Integral-breadth Scherrer constant of a sphere

Statement

A randomly oriented ensemble of strain-free spherical crystallites, all of diameter D, diffracts radiation of wavelength λ into lines whose integral breadth on the 2θ scale is

β = (4/3) λ/(D cos θ₀).   (1)

Here θ₀ is the Bragg angle of the line and β is in radians. The integral breadth is the area of a line divided by its maximum height. The Scherrer constant K = 4/3, referred to the diameter, is the same for every reflection hkl. Equation (1) combines two results,

β = λ/(L_V cos θ₀) and L_V = 3D/4,   (2)

where L_V is the volume-weighted mean length of the columns into which a crystallite is divided along the normal to the reflecting planes. The range of validity is set by premises 1 to 6 below.

Conventions

The scattering angle is 2θ. The scattering vector S is the difference of the outgoing and incoming wave vectors divided by 2π, so its length is s = 2 sin θ/λ. Reciprocal-lattice vectors G satisfy exp(2πi G·R) = 1 for all lattice vectors R. The length g of G fixes the Bragg angle through g = 2 sin θ₀/λ.

The symbols S, G, Q, R, T, C and X denote vectors, with q the length of Q and t the length of T. The Fourier transform of a function f is ∫ f(X) exp(2πi Q·X) d³X. A primitive cell has volume v and structure factor F. The sphere has volume V = πD³/6, and its shape function σ(X) equals 1 for |X| ≤ D/2 and 0 elsewhere.

Premises

1. The scattering is kinematic. A monochromatic plane wave is scattered once, is not attenuated within a crystallite, and is observed in the far field.

2. The crystallites are free of strain and faults. Each is a piece of the same perfect lattice, with identical cells up to its boundary.

3. A crystallite consists of the cells whose lattice points lie within a sphere of diameter D. Over the ensemble, the centre C of this sphere is distributed uniformly over a cell.

4. The orientations are uniformly distributed and independent of C. The intensities of different crystallites add. Any surrounding matrix contributes a background that has been subtracted.

5. Each line is taken separately from the others, with F held at its value at the reciprocal-lattice point. Polarisation and geometric factors, including the factor 1/s found in step 3, are divided out. The instrument adds no breadth.

6. The line is narrow, gD ≫ 1. This means that β is taken to leading order as gD → ∞ at a fixed Bragg angle with 0 < θ₀ < π/2.

Proof

Step 1. The intensity around a reciprocal-lattice point

By premises 1 to 3, the amplitude scattered by one crystallite is

Ψ(S) = F Σ_R σ(R − C) exp(2πi S·R).

Its squared modulus is a double sum over lattice points. Collecting the pairs that are separated by the same lattice vector T gives

|Ψ|² = |F|² Σ_T exp(2πi S·T) Σ_R σ(R − C) σ(R + T − C).

Now average over C, which means integrating over one cell and dividing by v. As C runs through a cell and R through the lattice, the point X = R − C covers all space once. The average of the inner sum is therefore (V/v) γ(T), where

γ(T) = (1/V) ∫ σ(X) σ(X + T) d³X.   (3)

The function γ is the fraction of its volume that the sphere shares with a copy of itself displaced by T. It is continuous, equals 1 at T = 0 and vanishes for t ≥ D. By the symmetry of the sphere it is a function of the length t, written γ(t).

By the correlation theorem, the transform of Vγ is the squared modulus of the transform of σ:

J(Q) = V ∫ γ(t) exp(2πi Q·T) d³T = |∫ σ(X) exp(2πi Q·X) d³X|².   (4)

To evaluate it, cut the sphere into slices perpendicular to Q. The slice at distance ζ from the centre has area B(ζ) = π(D²/4 − ζ²). Integrating B(ζ) cos(2πqζ) from −D/2 to D/2, twice by parts, and squaring gives

J(Q) = V² [3(sin z − z cos z)/z³]², with z = πDq.   (5)

At large q this is bounded by a constant times q⁻⁴, so its sum over a three-dimensional lattice converges. Together with the continuity and bounded support of γ, this permits the use of the Poisson summation formula. The formula turns the sum over T into 1/v times a sum of transforms over G, and the mean intensity becomes

I(S) = (|F|²/v²) Σ_G J(S − G).   (6)

Every reciprocal-lattice point thus carries the same distribution J, and the average over C has left no cross terms between different points. By premise 5, one term of (6) is treated at a time.

Step 2. The columns of a sphere

Choose a direction and divide the sphere into thin columns parallel to it, each of cross-section dA. A column at distance ρ from the parallel axis through the centre has length ℓ, where

ℓ² = D² − 4ρ².

Differentiation gives ℓ dℓ = −4ρ dρ. The columns with lengths between ℓ and ℓ + dℓ therefore fill a ring of area

dA = 2πρ |dρ| = (π/2) ℓ dℓ, with 0 ≤ ℓ ≤ D.   (7)

Their share of the volume is ℓ dA/V = 3ℓ² dℓ/D³, which integrates to 1. Weighting each length by this share gives

L_V = (1/V) ∫ ℓ² dA = (3/D³) ∫ ℓ³ dℓ = 3D/4,   (8)

with the last integral taken from 0 to D. This proves the second relation in (2). The chosen direction has dropped out, so L_V is the same along the normal to any set of lattice planes.

The same columns give γ. A displacement by t along the columns slides each column along its own line. A column of length ℓ then overlaps its copy over the length ℓ − |t| if ℓ > |t|, and not at all otherwise. Hence

γ(t) = (1/V) ∫ max(ℓ − |t|, 0) dA,   (9)

which also extends γ to negative t as an even function. For 0 ≤ t ≤ D, insert (7) and integrate over ℓ from t to D:

γ(t) = (3/D³) ∫ (ℓ − t) ℓ dℓ = (3/D³)(D³/3 − tD²/2 + t³/6) = 1 − 3t/(2D) + t³/(2D³).   (10)

Step 3. The average over orientations

Rotating a crystallite rotates G and leaves the function J unchanged, because J is isotropic. By premise 4, the line is therefore the average ⟨J⟩ of J(S − G) over all directions of G.

Put Q = S − G in the first form of (4). The average of exp(−2πi G·T) over the directions of G is sin(2πgt)/(2πgt). The remaining integral of exp(2πi S·T) over the directions of T is 4π sin(2πst)/(2πst). With the radial element t² dt, the powers of t cancel:

⟨J⟩ = [V/(πsg)] ∫ γ(t) sin(2πst) sin(2πgt) dt,

where t runs from 0 to D. The product of sines equals ½[cos 2π(s − g)t − cos 2π(s + g)t]. Define the one-dimensional transform

P(u) = ∫ γ(t) cos(2πut) dt, with t from −D to D.   (11)

Since γ is even, each cosine integral from 0 to D is half of a value of P, and

⟨J⟩ = [V/(4πsg)] [P(s − g) − P(s + g)].   (12)

All reciprocal-lattice vectors of the same length g give this same function of s. Their number and their structure factors multiply the area and the height of the line equally, so they cancel from the integral breadth. Dividing out the prefactor of (12), as premise 5 prescribes, leaves the line profile

Y = P(s − g) − P(s + g).   (13)

Step 4. The height and area of P

The transform of the triangular overlap function of one column is

2 ∫ (ℓ − t) cos(2πut) dt = sin²(πuℓ)/(πu)²,

with t from 0 to ℓ. Inserting (9) in (11) and exchanging the two integrations therefore gives

P(u) = (1/V) ∫ [sin²(πuℓ)/(πu)²] dA.   (14)

The integrand is non-negative and does not exceed ℓ², the value it takes at u = 0. So P is non-negative and has its maximum at u = 0, where by (8)

P(0) = (1/V) ∫ ℓ² dA = L_V.   (15)

The integrand also does not exceed 1/(πu)², so P is integrable. Since γ is continuous, the Fourier inversion theorem applies at t = 0 and gives, for the integral over all u,

∫ P(u) du = γ(0) = 1.   (16)

The integral breadth of P on the scale of s is thus 1/L_V = 4/(3D). Equations (14) to (16) show the origin of the volume weighting: a column contributes to the height in proportion to ℓ² and to the area in proportion to ℓ.

Step 5. The shape of P

Insert (7) in (14), set x = πDu, and change the variable of integration to y = πuℓ. This gives P = (3D/x⁴) ∫ y sin²y dy, with y from 0 to x. The function

N(x) = x² − x sin 2x + sin²x

has N(0) = 0 and derivative N′(x) = 4x sin²x, so the integral is N(x)/4. Therefore

P(u) = (3D/4) p(x), with p(x) = (x² − x sin 2x + sin²x)/x⁴.   (17)

The function p is even, and p(0) = 1 by (15). Its derivative is

p′(x) = (xN′ − 4N)/x⁵ = −4(sin x − x cos x)²/x⁵,

so p decreases monotonically for x > 0. At large x, (17) shows that x²p(x) tends to 1. With du = dx/(πD), equation (16) becomes

∫ p(x) dx = 4π/3,   (18)

where the integral runs over all x.

Step 6. Conversion to the 2θ scale

Let δ = 2θ − 2θ₀ be the angular distance from the Bragg position. Then

s − g = (2/λ)[sin(θ₀ + δ/2) − sin θ₀] = (δ cos θ₀/λ)[1 − (δ/4) tan θ₀ + O(δ²)].   (19)

Introduce the scaled angle ξ = πDδ cos θ₀/λ, and keep x = πD(s − g). By (13) and (17),

Y/L_V = p(x) − p(πD(s + g)).   (20)

Bragg's law turns the definition of ξ into δ = 2ξ tan θ₀/(πgD). In the limit of premise 6, δ therefore tends to zero at fixed ξ, and (19) gives x → ξ. The second term of (20) is at most p(πgD), which is of order (gD)⁻². Hence Y/L_V tends to p(ξ).

The height and the area converge along with the profile. The maximum of Y/L_V lies between its value at the Bragg angle, 1 − p(2πgD), and 1, so it tends to 1.

For the area, note that x/ξ is the slope of a chord of the sine function divided by cos θ₀. On the range 0 ≤ θ ≤ π/2 this ratio has a positive lower bound c that does not depend on D. Since p decreases, p(x) ≤ p(cξ), which is an integrable bound. By dominated convergence, the integral of the first term of (20) over ξ tends to the value (18). The second term is of order (gD)⁻² over a range of ξ of order gD, so its integral tends to zero.

The integral breadth on the scale of ξ is therefore 4π/3. One unit of ξ corresponds to the angle λ/(πD cos θ₀), and so

β = (4π/3) λ/(πD cos θ₀) = (4/3) λ/(D cos θ₀) = λ/(L_V cos θ₀).

The indices hkl enter through θ₀ and in no other way. This completes the proof of (1) and (2).

Consequences

Measure of size. The constant depends on the length to which it is referred. With the cube root of the volume, V^(1/3) = (π/6)^(1/3) D, in place of the diameter, (1) reads β = K′λ/(V^(1/3) cos θ₀), where K′ = (4/3)(π/6)^(1/3) = 1.075.

Measure of width. Since p decreases monotonically, the equation p(x) = 1/2 has a single positive root, x½ = 1.738. The full width at half maximum on the 2θ scale is

FWHM = (2x½/π) λ/(D cos θ₀).   (21)

Its Scherrer constant is 2x½/π = 1.107, and the ratio FWHM/β is 0.830 for every reflection.

Finite window. Suppose the area is collected over −W ≤ ξ ≤ W. Integrating p = N/x⁴ by parts from 0 to W gives −W p(W)/3 plus 4/3 times the integral of sin²x/x². A second integration by parts shows that the latter integral is Si(2W) − sin²W/W, where Si is the sine integral. Doubling the sum and dividing by (18) gives the fraction of the area inside the window:

η(W) = (2/π)[Si(2W) − sin²W/W − W p(W)/4].   (22)

As W → ∞, Si(2W) tends to π/2 and η tends to 1, which confirms (18). The height is unaffected by the window. The truncated line therefore has breadth ηβ, and (1) applied to it returns the diameter D/η.

Aligned crystallites. Replace the random orientations of premise 4 by one common orientation, and let S run along the line through the origin and G. The profile is then J itself, with height V². By Parseval's theorem its area on the scale of s is ∫ B(ζ)² dζ = π²D⁵/30, with ζ from −D/2 to D/2. The breadth on that scale is 6/(5D), so the constant for this scan is 6/5. The value 4/3 thus rests on the orientation average as well as on the spherical shape.

Numerical illustration

Consider silicon nanocrystals of diameter D = 4 nm in an oxide matrix, measured at λ = 0.154 nm. They are modelled as randomly oriented spheres with the diamond structure and an assumed cubic lattice parameter a = 0.54 nm. The matrix is assumed to leave them unstrained and to contribute a background that has been subtracted. The angles and breadths below belong to this model.

The lattice is face-centred cubic, so h, k and l are all odd or all even, and g = √(h² + k² + l²)/a. Two identical spherical atoms separated by a quarter of the cube diagonal make F proportional to 1 + exp[iπ(h + k + l)/2]. This factor removes 200, and the first three lines are 111, 220 and 311.

By (8), the mean column length is L_V = 3 nm. All three lines therefore have the breadth 1/L_V = 0.333 nm⁻¹ on the scale of s. Bragg's law, (1) and (21) give the following values for the separated lines.

hkl | gD | 2θ₀ (degrees) | β (degrees) | FWHM (degrees)
111 | 12.8 | 28.60 | 3.04 | 2.52
220 | 21.0 | 47.57 | 3.21 | 2.67
311 | 24.6 | 56.45 | 3.34 | 2.77

The breadth grows from 111 to 311 through the factor 1/cos θ₀.

The scattering angle 2θ is varied across the 111 line in the figure, at D = 4 nm and λ = 0.154 nm, and the full profile (20) is barely distinguishable from its narrow-line limit p(ξ). The rectangle has the same height and total area as p(ξ), so its width is the integral breadth β = 3.04°. At half maximum the line is narrower than the rectangle, with a width of 2.52°, while its tails extend far beyond it.

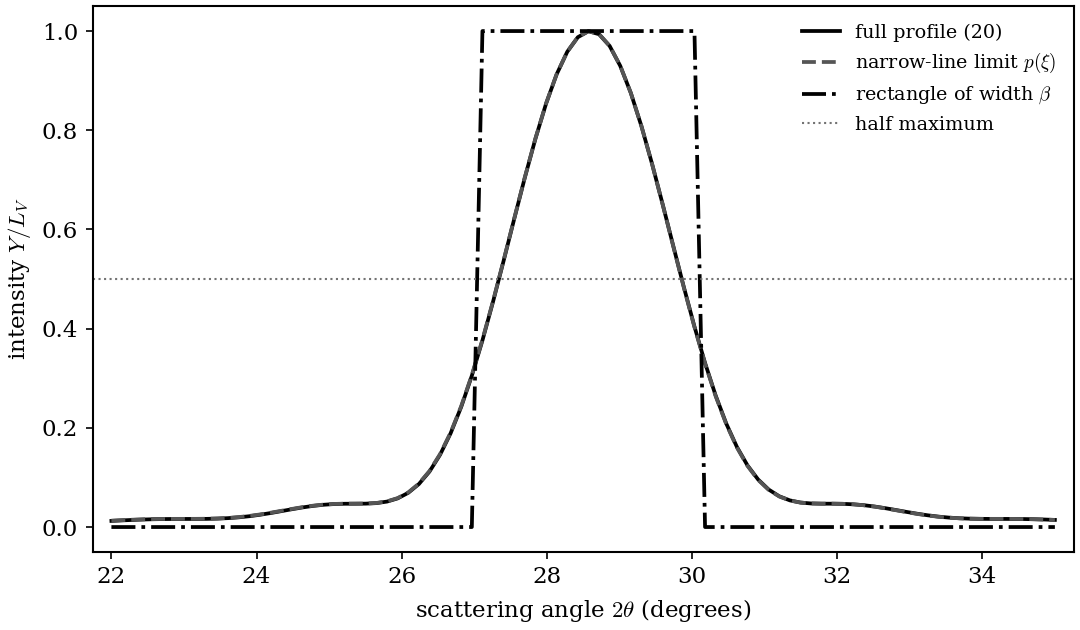

The 111 line has the smallest gD of the three, and the terms dropped in step 6 can be evaluated for it. At the Bragg angle the second term of (20) is p(2πgD) = 1.6 × 10⁻⁴. At δ = β the correction (δ/4) tan θ₀ in (19) is 0.34 %.

A window of ±3β around this line corresponds to W = 4π. By (22) it holds the fraction η = 0.962 of the area, so the narrow-line result for the truncated breadth is ηβ = 2.920°. Numerical integration of (20) over the same window, with both terms kept and with s = 2 sin θ/λ unexpanded, gives 2.918° after division by the height at the Bragg angle.

Read through (1), the truncated breadth ηβ returns a diameter of 4.16 nm. The full breadth of the 111 line, β = 0.0530 rad, returns the mean column length λ/(β cos θ₀) = 3 nm, and multiplication by 4/3 recovers the diameter of 4 nm.